**Problem.** A flexural overtone strains a beam in proportion to the distance from its mid-plane. Heat flows across the thickness $h$ and is lost by no face. (a) Express the thermoelastic loss through thermal modes. (b) Solve the smallest model in which the Zener formula, one Debye peak of unit weight, falls short at high frequency. (c) Compare it with the full heat equation. (d) Evaluate a high overtone of a model nitride beam.

**Premises and conventions.** The beam is narrow, so the transverse stress is zero. Response is linear, electrical loss is left out, and heat flow along the beam is left out. Let $x=2z/h$ run from $-1$ to $1$. The axial strain is $\varepsilon=\varepsilon_0x\cos\omega t$, and the temperature change is $\theta=\mathrm{Re}(\Theta e^{i\omega t})$. The stress is $\sigma=E(\varepsilon-\alpha\theta)$, with isothermal modulus $E$ and linear expansion $\alpha$. $C$ is the heat capacity per volume at fixed axial strain and zero transverse stress, $\chi$ is the thermal conductivity divided by $C$, and $T_0$ is the mean temperature. Define

$$\Delta=\frac{E\alpha^2T_0}{C},\qquad \Gamma=\frac{4\chi}{h^2},\qquad s=\frac{\omega}{\Gamma},\qquad Q^{-1}=\frac{W}{2\pi U}.$$

$W$ is the work lost per cycle and $U$ the peak isothermal elastic energy.

## (a) Loss as a sum of Debye peaks

The entropy balance gives

$$\frac{\partial\theta}{\partial t}=\Gamma\frac{\partial^2\theta}{\partial x^2}-\frac{E\alpha T_0}{C}\frac{\partial\varepsilon}{\partial t}.$$

Put $\Theta=-(E\alpha T_0\varepsilon_0/C)\,S(x)$. Then

$$is\,S=S''+is\,x,\qquad S'(\pm1)=0.$$

Over one cycle $\oint\theta\,d\varepsilon=\pi\varepsilon_0x\,\mathrm{Im}\,\Theta$. Since the elastic part of the stress does no net work, per unit area of the mid-plane

$$W=-E\alpha\frac h2\int_{-1}^{1}\!dx\oint\theta\,d\varepsilon=\pi E\varepsilon_0^2\Delta\,\frac h2\int_{-1}^{1}x\,\mathrm{Im}\,S\,dx,\qquad U=\frac{E\varepsilon_0^2}{2}\,\frac h2\int_{-1}^{1}x^2dx.$$

Hence $Q^{-1}=\Delta F$ with $F=\mathrm{Im}\int xS\,dx\big/\int x^2dx$. Both $W$ and $U$ scale as $\varepsilon_0^2$, so the ratio holds for the whole beam when $\varepsilon_0$ varies along it.

Expand $S$ in orthonormal thermal modes $u_j$ with decay rates $\Gamma\lambda_j$:

$$F=\sum_jw_j\frac{s\lambda_j}{s^2+\lambda_j^2},\qquad w_j=\frac{\left(\int xu_j\,dx\right)^2}{\int x^2dx}.$$

Each term is a Debye peak with $\omega\tau_j=s/\lambda_j$.

## (b) Smallest model: two basis functions

With a single mode the weight is 1, and the Zener formula built on its rate reproduces the loss. A shortfall therefore needs at least two modes. Take the odd, orthonormal functions

$$e_1=\sqrt{\tfrac32}\,x,\qquad e_2=\sqrt{\tfrac72}\,\frac{5x^3-3x}{2}.$$

The strain profile lies wholly along $e_1$. In the weak form of the heat equation the insulated faces are natural boundary conditions, and conduction is represented by $K_{ij}=\int e_i'e_j'\,dx$:

$$K=\begin{pmatrix}3&\sqrt{21}\\ \sqrt{21}&42\end{pmatrix},\qquad \mu_\mp=\frac{45\mp\sqrt{1605}}{2}.$$

The weights are the squared $e_1$ components of the eigenvectors. They obey

$$p_-+p_+=1,\qquad p_-\mu_-+p_+\mu_+=K_{11}=3,$$

and so

$$p_\mp=\frac12\pm\frac{39}{2\sqrt{1605}}.$$

For $s\to\infty$ each peak tends to $p\mu/s$, so the model loss tends to $3\Delta/s$. The Zener formula with the model's slow rate tends to $\Delta\mu_-/s$. Their ratio is

$$\boxed{\frac{Q^{-1}_{\rm Zener}}{Q^{-1}_{\rm model}}\to\frac{\mu_-}{3}=\frac{45-\sqrt{1605}}{6}}$$

which is 0.8229. The fast mode has a weight of 0.0133, but its tail is multiplied by the large rate $\mu_+=$ 42.53. It supplies a fraction 0.188 of the high-frequency loss.

## (c) Full heat equation

The odd insulated modes are $u_n=\sin(n\pi x/2)$, $n=1,3,5,\dots$, with $\lambda_n=n^2\pi^2/4$. Even modes have zero overlap with $x$. Since $\left|\int xu_n\,dx\right|=8/(n^2\pi^2)$,

$$\tau_n=\frac{\tau_1}{n^2},\qquad \tau_1=\frac{h^2}{\pi^2\chi},\qquad w_n=\frac{96}{\pi^4n^4},\qquad \sum_{n\ \rm odd}w_n=1.$$

The heat equation also has the closed solution

$$S=x-\frac{\sinh\beta x}{\beta\cosh\beta},\qquad \beta=(1+i)\sqrt{s/2},$$

which gives

$$F=\frac3s+3\,\mathrm{Im}\frac{\tanh\beta}{\beta^3}.$$

As $s\to\infty$, $\tanh\beta\to1$ and

$$F\simeq\frac3s-\frac{3}{\sqrt2\,s^{3/2}}.$$

The leading coefficient is 3, the same as in the two-function model. It also equals $\sum w_n\lambda_n$, because $\sum_{n\ \rm odd}n^{-2}=\pi^2/8$. The Zener formula, $F_Z=\omega\tau_1/(1+\omega^2\tau_1^2)$, tends to $\pi^2/(4s)$. Therefore

$$\boxed{\frac{Q^{-1}_{\rm Zener}}{Q^{-1}}\to\frac{\pi^2}{12}}$$

or 0.8225. The two limits differ through the slow rate alone. By the Rayleigh–Ritz principle for odd functions, $\mu_-\ge\pi^2/4$, so the model's ratio cannot lie below $\pi^2/12$.

## (d) High overtone of a model nitride beam

The beam stands for an aluminium nitride resonator, but its material constants are assumed: $E=$ 300 GPa, density $\rho=$ 3300 kg/m³, $\alpha=$ 4 × 10⁻⁶ K⁻¹, $C=$ 2.5 × 10⁶ J/(m³ K) and $\chi=$ 10⁻⁵ m²/s. The losses below are the model's.

The given thickness is 20 µm, the length $L$ is 2 mm, and $T_0$ is 300 K. The ends are simply supported, and the mode number is $m=$ 9. Euler–Bernoulli theory gives

$$\omega=\left(\frac{m\pi}{L}\right)^2h\sqrt{\frac{E}{12\rho}}.$$

The frequency $\omega/2\pi$ is 1.75 MHz. It follows that $\omega\tau_1=$ 44.6 and $s=$ 110, above the first Debye peak at $\omega\tau_1=1$. With $\Delta=$ 5.76 × 10⁻⁴, the full heat equation gives $Q^{-1}=$ 1.46 × 10⁻⁵, while the Zener formula gives 1.29 × 10⁻⁵.

In the table each Zener ratio uses the slow rate of its own column.

| Quantity | Two functions | Full heat equation |
|---|---:|---:|
| Slow rate divided by $\Gamma$ | 2.469 | 2.467 |
| Weight of slow mode | 0.9867 | 0.9855 |
| Total weight | 1 | 1 |
| Limit of $sF$ | 3 | 3 |
| Zener ratio at this overtone | 0.8435 | 0.8815 |
| Zener ratio at $s=$ 10000 | 0.8229 | 0.8283 |
| Zener ratio for $s\to\infty$ | 0.8229 | 0.8225 |

At this overtone the full ratio lies above $\pi^2/12$. The negative $s^{-3/2}$ term in $F$ accounts for the approach from above:

$$\frac{F_Z}{F}\simeq\frac{\pi^2}{12}\left(1+\frac{1}{\sqrt{2s}}\right),\qquad s\to\infty.$$

Both Zener ratios start close to 1 and fall to nearly the same limit, but the full heat equation approaches it much more slowly than the two-function model. The curves show the Zener loss divided by the loss with all modes of each description, as a function of $s$ alone, with the slow rate fixed at that description's own value. At the overtone of part (d), $s=$ 110, the two curves are clearly apart.

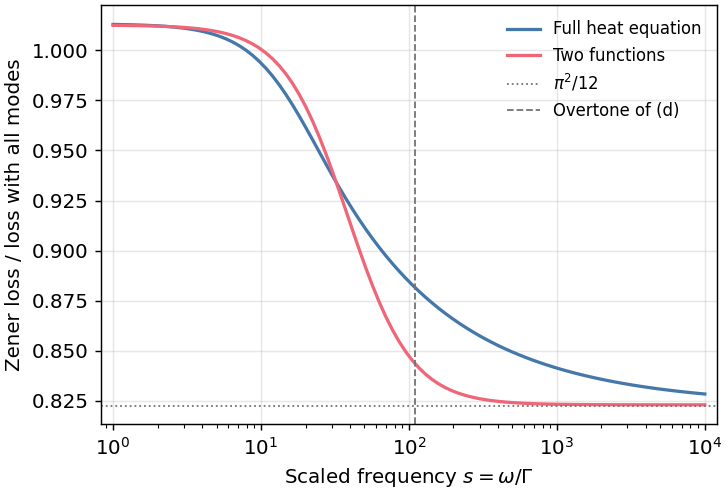

**Answer.** Two thermal modes suffice to produce the shortfall. Their weights sum to 1, and their high-frequency loss has the same leading coefficient as the full series. The Zener formula recovers a fraction $\mu_-/3$ of the loss in the two-function model and $\pi^2/12$ in the full heat equation, both as $\omega\tau_1\to\infty$.